\section*{Inferring the state of a weakly erased cell from its read current}

A memory cell made of a storage transistor and a select transistor in series delivers one current to the bit line, and the node between the two channels has no terminal. The erase state is contained in the overdrive of the storage transistor. The current also depends on the gain factor of that transistor and on the gain factor and threshold of the select transistor. This tutorial derives the read current, inverts it to obtain these four quantities from current readings, and follows the errors of the readings through to the results.

\subsection*{The cell and its model}

Both transistors are n-channel devices. The storage transistor (index 1) lies between the grounded source line and the internal node, and the select transistor (index 2) lies between that node and the bit line. Voltages are measured from the source line: $x$ at the internal node, $V_{BL}$ at the bit line, $V_{CG}$ at the control gate and $V_{SG}$ at the select gate. The current $I$ is counted from bit line to source line.

The storage transistor is a charge-trap device whose stored charge is uniform along the channel and stays fixed during a read. Its state is then one number, the threshold $V_{T1}$ seen from the control gate. With the select threshold $V_{T2}$ we define
\begin{equation}
U_1=V_{CG}-V_{T1},\qquad U_2=V_{SG}-V_{T2},\qquad W=U_2-x .
\end{equation}
The overdrives $U_1$ and $U_2$ are referred to ground and are taken to be positive. $W$ is the overdrive of the select transistor at its own source.

Each transistor obeys the long-channel square law with a constant gain factor $k$, the product of mobility, gate capacitance per area and width-to-length ratio. The model has no body effect, channel-length modulation, subthreshold current, leakage or series resistance. Where the channel potential is $v$, the inversion charge is proportional to $U-v$. Integrating the drift current along the channel gives $I=k\int(U-v)\,dv$, taken from the source potential to the drain potential or to $U$, whichever is lower. With the storage transistor in triode and the select transistor saturated,
\begin{equation}\label{eq:storage}
I=k_1\left(U_1x-\frac{x^2}{2}\right),\qquad x\le U_1,
\end{equation}
\begin{equation}\label{eq:select}
I=\frac{k_2}{2}\,(U_2-x)^2,\qquad x<U_2\le V_{BL}.
\end{equation}

\subsection*{The readings}

The following readings were made up for this exercise. They describe a model cell and are rounded to three figures. Readings P and Q come from a test structure, a single select transistor with grounded source, which we first take to have the same $k_2$ and $V_{T2}$ as the one in the cell. Readings A to D come from a weakly erased cell at $V_{CG}=2.50$ V, and D is taken at its read bias. The drain of the test structure and the bit line of the cell are both at 1.00 V.

\begin{center}
\begin{tabular}{llcc}
\hline
Reading & Device & $V_{SG}$ (V) & $I$ ($\mu$A)\\
\hline
P & test structure & 0.80 & 6.02\\
Q & test structure & 1.00 & 23.9\\
A & cell & 1.00 & 8.25\\
B & cell & 1.20 & 12.8\\
C & cell & 1.34 & 14.7\\
D & cell & 1.38 & 14.9\\
\hline
\end{tabular}
\end{center}

Each current has an independent relative error of zero mean and standard deviation $s=0.5$\%, rounding included. The applied voltages are taken to be free of error. The task is to find $k_2$, $V_{T2}$, $k_1$ and $U_1$ with their uncertainties, and to decide whether the storage transistor is still in triode at the read bias.

\subsection*{The read current}

The same current passes through both channels. Equating Eqs.~\eqref{eq:storage} and \eqref{eq:select} gives
\begin{equation}\label{eq:quadratic}
(k_1+k_2)\,x^2-2Sx+k_2U_2^2=0,\qquad S=k_1U_1+k_2U_2 .
\end{equation}
The storage current minus the select current is a downward-opening parabola in $x$. It is negative at $x=0$ and rises as long as $x$ is below both $U_1$ and $U_2$. The operating point is therefore the crossing from negative to positive values, which is the smaller root:
\begin{equation}\label{eq:forward}
x=\frac{S-\sqrt{S^2-(k_1+k_2)\,k_2U_2^2}}{k_1+k_2},\qquad I=\frac{k_2}{2}\,(U_2-x)^2 .
\end{equation}

This root has to lie in the triode range. If $U_2\le U_1$, the current difference is positive at $x=U_2$, so the crossing lies below $U_2$ and hence below $U_1$. If $U_2>U_1$, the difference must be non-negative at $x=U_1$, which requires $k_1U_1^2\ge k_2(U_2-U_1)^2$. Both cases are covered by
\begin{equation}\label{eq:limit}
U_2\le U_{\mathrm{lim}}=U_1\left(1+\sqrt{k_1/k_2}\right).
\end{equation}
Together with $V_{BL}\ge U_2$, this is the range of Eq.~\eqref{eq:forward}. The limit is proportional to $U_1$, so a weakly erased cell reaches it at a lower select-gate voltage than a strongly erased one. At the limit $x=U_1$. Beyond it, as long as $U_2\le V_{BL}$, both transistors are saturated, and the current stays at
\begin{equation}
I_{\mathrm{sat}}=\frac{k_1U_1^2}{2}.
\end{equation}

To see how the current approaches this plateau, let $p=U_1-x$ be the triode margin and $d=U_{\mathrm{lim}}-U_2$ the distance of the select gate from the limit. Equation~\eqref{eq:storage} becomes $I=k_1(U_1^2-p^2)/2$, and the select overdrive is $W=U_1\sqrt{k_1/k_2}-d+p$. Inserting both into Eq.~\eqref{eq:select} and taking the square root gives
\begin{equation}
d=p+\sqrt{k_1/k_2}\left(U_1-\sqrt{U_1^2-p^2}\right)=p+O(p^2),
\end{equation}
and therefore
\begin{equation}\label{eq:plateau}
I=I_{\mathrm{sat}}\left[1-\frac{d^2}{U_1^2}+O(d^3)\right].
\end{equation}
The current meets the plateau with zero slope. To first order in $d$, a reading near the limit measures the product $k_1U_1^2$ and does not distinguish a low overdrive from a low gain factor. To separate the two we pair reading D with reading A, the one farthest from it, and keep B and C as checks.

\subsection*{Inverting the readings}

\paragraph{The select transistor.} In the test structure the source is grounded, so $I=k_2W^2/2$ with $W=V_{SG}-V_{T2}$. Write $V_P$ and $V_Q$ for the two gate voltages. Then $\sqrt{I_Q/I_P}=W_Q/W_P$ and $W_Q-W_P=V_Q-V_P$, which give
\begin{equation}\label{eq:cal}
W_P=\frac{V_Q-V_P}{\sqrt{I_Q/I_P}-1},\qquad V_{T2}=V_P-W_P,\qquad k_2=\frac{2I_P}{W_P^2}.
\end{equation}
The readings yield $V_{T2}=0.5985$ V and $k_2=297$ $\mu$A/V$^2$. The largest $U_2$ in the table is then 0.782 V. This is below the bit-line voltage, in agreement with the premise that the select transistor is saturated in all six readings.

\paragraph{The internal node.} Once it is calibrated, the select transistor serves as a voltmeter for the hidden node. Solving Eq.~\eqref{eq:select} for $x$ gives
\begin{equation}\label{eq:node}
W=\sqrt{2I/k_2},\qquad x=V_{SG}-V_{T2}-W .
\end{equation}
No property of the storage transistor enters here, so the result holds on both sides of the limit. The table lists it for the four cell readings, together with the ratio $y=I/x$ needed in the next step.

\begin{center}
\begin{tabular}{lccc}
\hline
Reading & $W$ (V) & $x$ (V) & $y$ ($\mu$A/V)\\
\hline
A & 0.2359 & 0.1656 & 49.82\\
B & 0.2938 & 0.3077 & 41.60\\
C & 0.3149 & 0.4266 & 34.46\\
D & 0.3170 & 0.4645 & 32.08\\
\hline
\end{tabular}
\end{center}

\paragraph{The storage transistor.} Dividing Eq.~\eqref{eq:storage} by $x$ gives the straight line $y=k_1U_1-k_1x/2$. Its slope fixes the gain factor, and its height then fixes the overdrive:
\begin{equation}\label{eq:inverse}
k_1=\frac{2\,(y_A-y_D)}{x_D-x_A},\qquad U_1=\frac{y_A}{k_1}+\frac{x_A}{2}.
\end{equation}
The result is $k_1=119$ $\mu$A/V$^2$ and $U_1=0.503$ V, so the cell has a threshold of $V_{T1}=1.997$ V and a plateau current of 15.0 $\mu$A. At the read bias $x_D/U_1=0.92$, and the triode margin is $p_D=38$ mV. By Eq.~\eqref{eq:limit} the limit lies at a select-gate voltage of 1.419 V.

Equation~\eqref{eq:inverse} presupposes triode operation at D, so we must still ask whether a saturated storage transistor, $U_1<x_D$, could explain the same two currents. In that case $I_D=I_{\mathrm{sat}}$, and $I_A/I_D$ would equal $1-(1-x_A/U_1)^2$ for $U_1\ge x_A$, or 1 for $U_1<x_A$. Either way,
\begin{equation}
\frac{I_A}{I_D}>1-\left(1-\frac{x_A}{x_D}\right)^2=0.586.
\end{equation}
The readings give $I_A/I_D=0.554$, which violates this inequality. For these values of the currents the triode solution is the unique one.

\subsection*{How the errors carry through}

Let $\delta$ denote an inferred value minus the true one, and let $\varepsilon_i$ be the relative error of reading $i$. We work to first order in the errors and evaluate the coefficients at the inferred parameters.

\paragraph{Calibration.} The calibration errors are $\delta\ln k_2$ and $\delta U_2=-\delta V_{T2}$. At overdrive $W$ they change the computed select current by the fraction
\begin{equation}\label{eq:h}
h(W)=\delta\ln k_2+\frac{2\,\delta U_2}{W}.
\end{equation}
The calibration reproduces readings P and Q, so $h(W_P)=\varepsilon_P$ and $h(W_Q)=\varepsilon_Q$. Solving these two equations gives
\begin{equation}\label{eq:calerr}
\delta\ln k_2=\frac{W_Q\varepsilon_Q-W_P\varepsilon_P}{W_Q-W_P},\qquad
\delta V_{T2}=\frac{W_PW_Q\,(\varepsilon_Q-\varepsilon_P)}{2\,(W_Q-W_P)} .
\end{equation}
Since $h$ is linear in $1/W$, its value at any other overdrive follows by interpolation:
\begin{equation}\label{eq:lambda}
h(W)=\lambda\,\varepsilon_P+(1-\lambda)\,\varepsilon_Q,\qquad
\lambda=\frac{1/W-1/W_Q}{1/W_P-1/W_Q}.
\end{equation}

\paragraph{One cell reading.} Equation~\eqref{eq:node} gives $\delta W=W(\varepsilon-\delta\ln k_2)/2$ and $\delta x=\delta U_2-\delta W$, so that
\begin{equation}\label{eq:dx}
\delta x=\frac{W}{2}\,(h-\varepsilon).
\end{equation}
Write Eq.~\eqref{eq:storage} as $I=k_1xm$, where $m=U_1-x/2$ is the mean of the overdrives at the two ends of the storage channel. Its logarithmic differential is
\begin{equation}
\varepsilon=\delta\ln k_1+\frac{\delta U_1}{m}+\frac{k_1(U_1-x)}{I}\,\delta x .
\end{equation}
Inserting Eq.~\eqref{eq:dx} and using $W/(2I)=1/(k_2W)$ leaves one linear equation for each reading used in the inversion:
\begin{equation}\label{eq:e}
\delta\ln k_1+\frac{\delta U_1}{m}=e,\qquad e\equiv(1+r)\,\varepsilon-r\,h,\qquad r=\frac{k_1(U_1-x)}{k_2W}.
\end{equation}
Here $r$ is the output conductance of the storage transistor divided by the transconductance of the select transistor. It sets how strongly calibration errors enter, and it vanishes at the limit $x=U_1$. For our readings $r_A=0.572$ and $r_D=0.048$, so D carries much less of the calibration error than A does.

\paragraph{The two parameters.} Equation~\eqref{eq:e} holds at A and at D. Since $m_A-m_D=(x_D-x_A)/2$, the solution of the pair is
\begin{equation}\label{eq:dU}
\delta U_1=G\,(e_D-e_A),\qquad G=\frac{2m_Am_D}{x_D-x_A},
\end{equation}
\begin{equation}\label{eq:dk}
\delta\ln k_1=\frac{2\,(m_Ae_A-m_De_D)}{x_D-x_A}.
\end{equation}
The factor $G$, here 0.759 V, converts relative current errors into an overdrive error. A scale error common to all readings makes every $\varepsilon$, $h$ and $e$ equal. It then goes in full into the gain factors and leaves $U_1$ unchanged.

Two derived quantities follow. The plateau current has the error $\delta\ln k_1+2\,\delta U_1/U_1$, and eliminating $\delta\ln k_1$ with Eq.~\eqref{eq:e} at D gives
\begin{equation}\label{eq:dsat}
\delta\ln I_{\mathrm{sat}}=e_D+\theta\,(e_D-e_A),\qquad
\theta=\frac{2m_A\,p_D}{U_1(x_D-x_A)} .
\end{equation}
Here $\theta=0.21$. As D approaches the limit, $\theta$ and $r_D$ both tend to zero, and the error of $I_{\mathrm{sat}}$ becomes that of the single reading D. For the triode margin, Eq.~\eqref{eq:dx} gives
\begin{equation}\label{eq:dp}
\delta p_D=\delta U_1+\frac{W_D}{2}\,(\varepsilon_D-h_D).
\end{equation}

\paragraph{The error budget.} Through Eq.~\eqref{eq:lambda}, each of these errors is a sum $\sum_i c_i\varepsilon_i$ over independent reading errors. Its standard uncertainty $\sigma$, and its correlation coefficient with a second result that has coefficients $c_i'$, are
\begin{equation}\label{eq:sigma}
\sigma=s\sqrt{\sum_i c_i^2},\qquad
\mathrm{corr}=\frac{\sum_i c_ic_i'}{\sqrt{\sum_i c_i^2\,\sum_i c_i'^{\,2}}} .
\end{equation}

\begin{center}
\begin{tabular}{lccccc}
\hline
Error & $c_P$ & $c_Q$ & $c_A$ & $c_D$ & $\sigma$\\
\hline
$\delta U_1$ ($c_i$ in V) & 0.30 & 0.10 & -1.19 & 0.80 & 7.3 mV\\
$\delta\ln k_1$ & -1.11 & -0.41 & 4.41 & -1.90 & 2.5\%\\
$\delta\ln I_{\mathrm{sat}}$ & 0.07 & -0.01 & -0.33 & 1.27 & 0.66\%\\
$\delta p_D$ ($c_i$ in V) & 0.25 & -0.02 & -1.19 & 0.95 & 7.7 mV\\
\hline
\end{tabular}
\end{center}

Reading A makes the largest contribution to the uncertainty of $U_1$. The triode margin is 4.9 times its standard uncertainty, so with matched select transistors the data place the read bias inside the triode range.

The errors of $U_1$ and $k_1$ have a correlation coefficient of -0.984: an overdrive that comes out too high is accompanied by a gain factor that comes out too low. This is why the plateau current is better determined than the gain factor. Treating the two errors as independent would assign $I_{\mathrm{sat}}$ an uncertainty of 3.8\% instead of 0.66\%.

\subsection*{Choosing and checking the readings}

Equation~\eqref{eq:dU} has the spacing of the two node voltages in its denominator. If C replaces A, so that both readings lie near the limit, $G$ rises to 3.7 V and the inversion gives $U_1=0.488\pm0.028$ V. The margin comes out as 23 mV with an uncertainty of 28 mV. Since the uncertainty exceeds the margin, this pair does not settle the operating regime. Moving the lower reading toward cutoff has a cost as well: as $W_A\to0$, $G$ tends to the finite value $2U_1m_D/x_D$, while $r_A$ grows as $1/W_A$ and amplifies $\varepsilon_A$ without bound.

We return to the parameters from A and D and use them in Eq.~\eqref{eq:forward} to predict a reading $j$ that took no part in the inversion. Define the residual $\rho_j=\ln(I_j/I_j^{\mathrm{pred}})$. The predicted current satisfies the inferred model, so its error obeys Eq.~\eqref{eq:e}. The left side of that equation is linear in $1/m$ and takes the values $e_A$ and $e_D$ at the two fitted readings. Subtracting it from $e_j$, formed with the error of the actual reading, gives
\begin{equation}\label{eq:rho}
\rho_j=\frac{e_j-(1-t_j)\,e_A-t_j\,e_D}{1+r_j},\qquad
t_j=\frac{1/m_j-1/m_A}{1/m_D-1/m_A},
\end{equation}
with the coefficients of reading $j$ evaluated at its predicted operating point.

For B the prediction is 12.75 $\mu$A and the residual is 0.41\%, against a standard uncertainty of 0.66\% from Eq.~\eqref{eq:sigma}. For C the prediction is 14.65 $\mu$A and the residual is 0.35\%, against 0.65\%. Both residuals are smaller than their uncertainties.

The four cell readings are compared in the figure with the model current of Eq.~\eqref{eq:forward} and its expansion near the limit, Eq.~\eqref{eq:plateau}, both drawn against $V_{SG}$ for the calibrated select transistor with $k_1=119$ $\mu$A/V$^2$ and $U_1=0.503$ V. The model curve passes through A and D by construction, runs close to B and C, and joins the plateau of 15.0 $\mu$A with zero slope at $V_{SG}=1.419$ V. Readings C and D lie where the expansion holds and the current is nearly flat, so they mainly measure $k_1U_1^2$, while A lies far enough down the curve to separate the two factors.

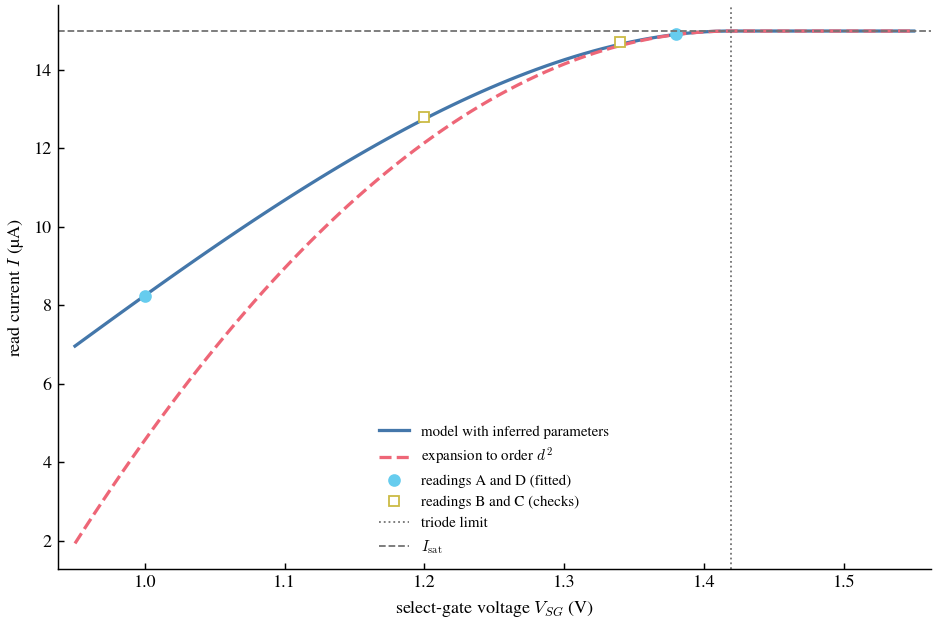

\subsection*{A select threshold that differs from the test structure}

Now let the select threshold in the cell exceed that of the test structure by $\Delta$, with $k_2$ still the same. The analysis then uses a value of $U_2$ that is too high by $\Delta$. By Eq.~\eqref{eq:h} each cell reading gains $2\Delta/W$ in $h$, and hence $-2r\Delta/W$ in $e$. Equations~\eqref{eq:dU} and \eqref{eq:rho} show that the inferred overdrive shifts by $\chi\Delta$ and the residual of B by $\kappa\Delta$, where
\begin{equation}
\chi=2G\left(\frac{r_A}{W_A}-\frac{r_D}{W_D}\right),
\end{equation}
\begin{equation}
\kappa=\frac{2}{1+r_B}\left[(1-t_B)\frac{r_A}{W_A}+t_B\frac{r_D}{W_D}-\frac{r_B}{W_B}\right].
\end{equation}
For this cell $\chi=3.45$ and $\kappa=1.07$ V$^{-1}$. An assumed mismatch of 5 mV makes the inferred overdrive too high by 17 mV, more than twice its standard uncertainty, so the cell appears better erased than it is. The same mismatch moves the residual of B by 0.54\%, which is less than the uncertainty of that residual. Passing the residual check therefore does not exclude a bias of this size.

If the match is not taken as a premise, reading B can be spent on determining $\Delta$. To first order,
\begin{equation}
\hat\Delta=\frac{\rho_B}{\kappa},\qquad \hat U_1=U_1-\frac{\chi}{\kappa}\,\rho_B .
\end{equation}
The terms in $\Delta$ cancel in $\hat U_1$. Its error coefficients are those of $\delta U_1$ minus $\chi/\kappa$ times those of $\rho_B$. The readings give $\hat\Delta=3.9\pm6.1$ mV, compatible with zero, and $\hat U_1=0.489\pm0.020$ V. Giving up the premise of matched thresholds multiplies the uncertainty of the overdrive by 2.7.

\subsection*{Comparison with the generating parameters}

The readings were made by perturbing and rounding the model currents for the assumed parameters in the last column below, with matched select transistors. The middle column gives the values inferred from P, Q, A and D, with standard uncertainties from Eqs.~\eqref{eq:calerr}, \eqref{eq:dU}, \eqref{eq:dk} and \eqref{eq:sigma}.

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Inferred & Assumed\\
\hline
$V_{T2}$ (V) & $0.5985\pm0.0014$ & 0.6\\
$k_2$ ($\mu$A/V$^2$) & $296.5\pm3.3$ & 300\\
$k_1$ ($\mu$A/V$^2$) & $118.7\pm2.9$ & 120\\
$U_1$ (V) & $0.503\pm0.007$ & 0.5\\
\hline
\end{tabular}
\end{center}

All four inferred values lie within two standard uncertainties of the generating ones. The overdrive of the weakly erased model cell is recovered with an uncertainty of 7.3 mV when the select threshold is taken from the test structure, and of 20 mV when that threshold is inferred from the cell's own readings.